Time-integrated interstitial supersaturation at a marker inside implant damage

Problem

A silicon wafer fills x > 0, with its surface at x = 0. It receives a dose Q = 2 × 10¹² cm⁻² of Si ions at 40 keV and is then annealed at constant temperature. Assume that each ion stopping in the wafer leaves one excess interstitial, with the depth profile

n(y) = (Q/ΔR) p((y − R)/ΔR) for y > 0, where p(z) = exp(−z²/2)/√(2π).

The assumed centre and width are R = 60 nm and ΔR = 20 nm. A thin dopant marker lies inside the damage, at x_m = 50 nm. At the anneal temperature take these assumed values:

interstitial diffusivity D_I = 10⁻⁸ cm²/s
equilibrium interstitial concentration C_I* = 10¹¹ cm⁻³
equilibrium marker diffusivity D_B* = 4 × 10⁻¹⁷ cm²/s

All numerical results belong to this model, whose premises are as follows.

1. Free interstitials have concentration C_I and excess u = C_I − C_I*. Clusters hold a further excess m per unit volume. Both u and m are non-negative, and u + m = n at t = 0. D_I and C_I* are constant.
2. Clusters are immobile. They capture and release interstitials, but nothing destroys interstitials in the bulk. The flux vanishes as x → ∞.
3. The surface is a perfect sink: u(0,t) = 0.
4. Dissolution is complete: the total excess per unit area tends to zero as t → ∞.
5. The marker does not disturb the interstitials. It spreads as in an unbounded medium with the uniform diffusivity D_B = D_B* C_I(x_m,t)/C_I*.

(a) Derive a formula for Φ(x) = ∫₀^∞ u(x,t) dt.
(b) Find Φ at the marker and the extra variance that the damage adds to the marker profile.
(c) Compare with a marker far below the damage.
(d) Let the clusters stay in local equilibrium, m = Ku, with an assumed K = 10000. Find the initial supersaturation u/C_I* at the marker and the fraction of Φ collected in an anneal of t_a = 600 s. Compare with K = 0.

Solution

(a) The theorem

Let G(x,t) be the net rate per unit volume at which clusters capture interstitials. No law for G is specified. Fick's law and premise 2 give

∂u/∂t = D_I ∂²u/∂x² − G,
∂m/∂t = G.

Pause and predict: which combination of u and m can be followed without knowing G?

The sum can, because capture and release move interstitials from one population to the other:

∂(u + m)/∂t = D_I ∂²u/∂x². (1)

Define N(x,t) = ∫ₓ^∞ (u + m) dy, the excess per unit area lying deeper than x. Integrating (1) from x to infinity, where the flux vanishes, gives

∂N/∂t = −D_I ∂u/∂x.

Integrate once more over depth, from 0 to x, and write M(x,t) = ∫₀ˣ N(x′,t) dx′. Premise 3 removes the surface term:

∂M/∂t = −D_I u(x,t). (2)

Pause and predict: with what weight does an interstitial at depth y count in M(x,t)?

It is included in N(x′,t) when x′ < y, and x′ runs from 0 to x. The interval that meets both conditions has length min(x,y), so

M(x,t) = ∫₀^∞ min(x,y) [u(y,t) + m(y,t)] dy.

Since min(x,y) ≤ x, we have 0 ≤ M(x,t) ≤ x N(0,t), and premise 4 sends M to zero at long times. Integrating (2) over all time therefore gives D_I Φ(x) = M(x,0), or

Φ(x) = ∫₀^∞ (C_I − C_I*) dt = (1/D_I) ∫₀^∞ min(x,y) n(y) dy. (3)

Neither G nor the initial division of n between free and clustered interstitials appears in (3). Under premises 1 to 4, reversible clustering leaves Φ unchanged, whatever its rate law. The integral on the right has the unit cm⁻¹, so Φ has the unit s/cm³.

(b) The marker inside the damage

Pause and predict: if the whole dose sat at the marker depth, (3) would give Q x_m/D_I. Is the Gaussian result larger or smaller?

It is smaller: interstitials deeper than the marker still have the weight x_m, while shallower ones have the lesser weight y.

To evaluate (3), write min(x,y) as y for y < x and as y − (y − x) for y > x:

D_I Φ(x) = ∫₀^∞ y n(y) dy − ∫ₓ^∞ (y − x) n(y) dy.

After the substitution v = (y − R)/ΔR, both integrals take the form

g(z) = ∫ from z to ∞ of (v − z) p(v) dv = p(z) − (z/2) erfc(z/√2).

Their lower limits are z₀ = −R/ΔR and z = (x − R)/ΔR. Hence

Φ(x) = Q ℓ(x)/D_I, with ℓ(x) = ΔR [g(z₀) − g(z)]. (4)

Here z₀ = −3.0 and, at the marker, z = −0.50. Thus

ℓ(x_m) = 20 nm × (3.0004 − 0.6978) = 46.1 nm,

Φ(x_m) = (2 × 10¹² cm⁻² × 4.61 × 10⁻⁶ cm)/(10⁻⁸ cm²/s) = 9.21 × 10¹⁴ s/cm³.

Dividing by C_I* gives the time-integrated supersaturation:

Φ(x_m)/C_I* = 9210 s.

Pause and predict: do you need the time course of u to find the final extra broadening of the marker?

You do not. With a uniform diffusivity the variance σ² of the marker grows at the rate 2D_B, which by premise 5 is 2D_B*(1 + u/C_I*). The first term is present without damage. The second integrates to

Δσ² = 2D_B* Φ(x_m)/C_I* = 2D_B* Q ℓ(x_m)/(D_I C_I*). (5)

Numerically,

Δσ² = 2 × 4 × 10⁻¹⁷ cm²/s × 9210 s = 7.37 × 10⁻¹³ cm² = 73.7 nm²,

and √(Δσ²) = 8.58 nm. The damage adds as much variance as 9210 s of equilibrium diffusion. By (5) this variance is proportional to the dose, and the two interstitial parameters enter through their product D_I C_I* = 1000 cm⁻¹ s⁻¹.

(c) A marker far below the damage

Pause and predict: does Φ peak at the centre of the damage and fall beyond it?

It does not fall. From D_I Φ(x) = M(x,0) it follows that dΦ/dx = N(x,0)/D_I, which is non-negative. As x → ∞ the term g(z) in (4) vanishes, and Φ approaches a plateau with

ℓ(∞) = ΔR g(z₀) = 60.0 nm.

A marker on the plateau gains an extra variance of 96.0 nm². The marker inside the damage gains 76.7 % of that.

How deep must a marker lie to gain the full broadening? The figure shows Δσ² from (4) and (5) against the marker depth, for Q = 2 × 10¹² cm⁻², R = 60 nm and ΔR = 20 nm, together with the result of (3) when the whole dose sits at depth R. Both curves rise linearly from zero at the surface, but the concentrated dose reaches the plateau abruptly at R, while the Gaussian profile rounds the corner and comes close to the plateau about 2ΔR deeper.

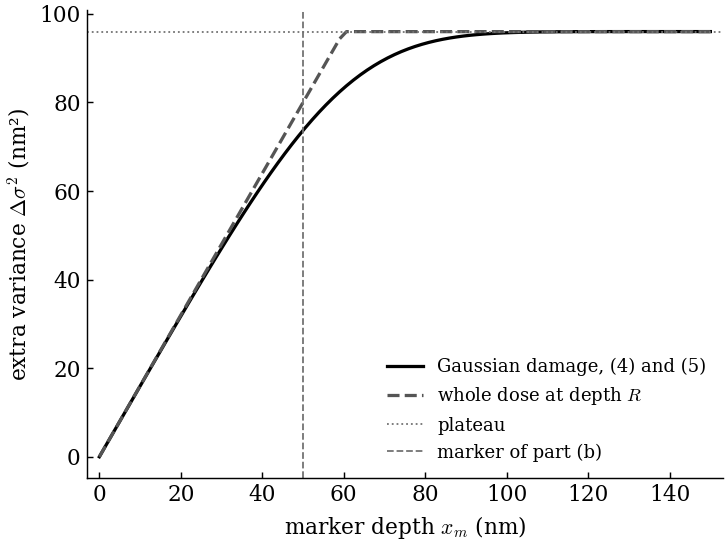

(d) What clustering changes

With m = Ku, equation (1) becomes

∂u/∂t = [D_I/(1 + K)] ∂²u/∂x², with u(x,0) = n(x)/(1 + K).

Pause and predict: how do the height and the duration of the transient depend on K?

The height is divided by 1 + K and the time scale is multiplied by 1 + K, so the area under u(t) is preserved. At the marker n = 3.52 × 10¹⁷ cm⁻³. The initial supersaturation u/C_I* is therefore 3.52 × 10⁶ for K = 0 and 352 for K = 10000.

For the time course, define the diffusion length w = √[2D_I t/(1 + K)]. Each layer at depth y spreads as a Gaussian of width w, and a negative image at −y keeps u zero at the surface:

u(x,t) = [1/((1 + K)w)] ∫₀^∞ n(y) [p((x − y)/w) − p((x + y)/w)] dy.

Change the time variable with dt = (1 + K) w dw/D_I, which cancels the prefactor 1/((1 + K)w). For a > 0 the function w g(a/w) vanishes as w → 0 and has the derivative p(a/w) with respect to w. Since p is even,

∫₀ᵗ u dt′ = (1/D_I) ∫₀^∞ n(y) w [g(|x − y|/w) − g((x + y)/w)] dy. (6)

Pause and predict: what does the factor multiplying n(y) become as w → ∞?

Because g has the slope −1/2 at zero, the factor tends to (x + y − |x − y|)/2 = min(x,y). Equation (6) thus returns (3) for every K.

At t = t_a, integrating (6) numerically at x = x_m and dividing by Φ(x_m) gives the collected fraction:

K = 0: w = 3.46 × 10⁴ nm, fraction 99.85 %, extra variance 73.6 nm².
K = 10000: w = 346 nm, fraction 85.1 %, extra variance 62.7 nm².

After 600 s the marker has broadened less with clusters than without them. As the anneal continues, the extra variance approaches the same value, 73.7 nm², in both cases.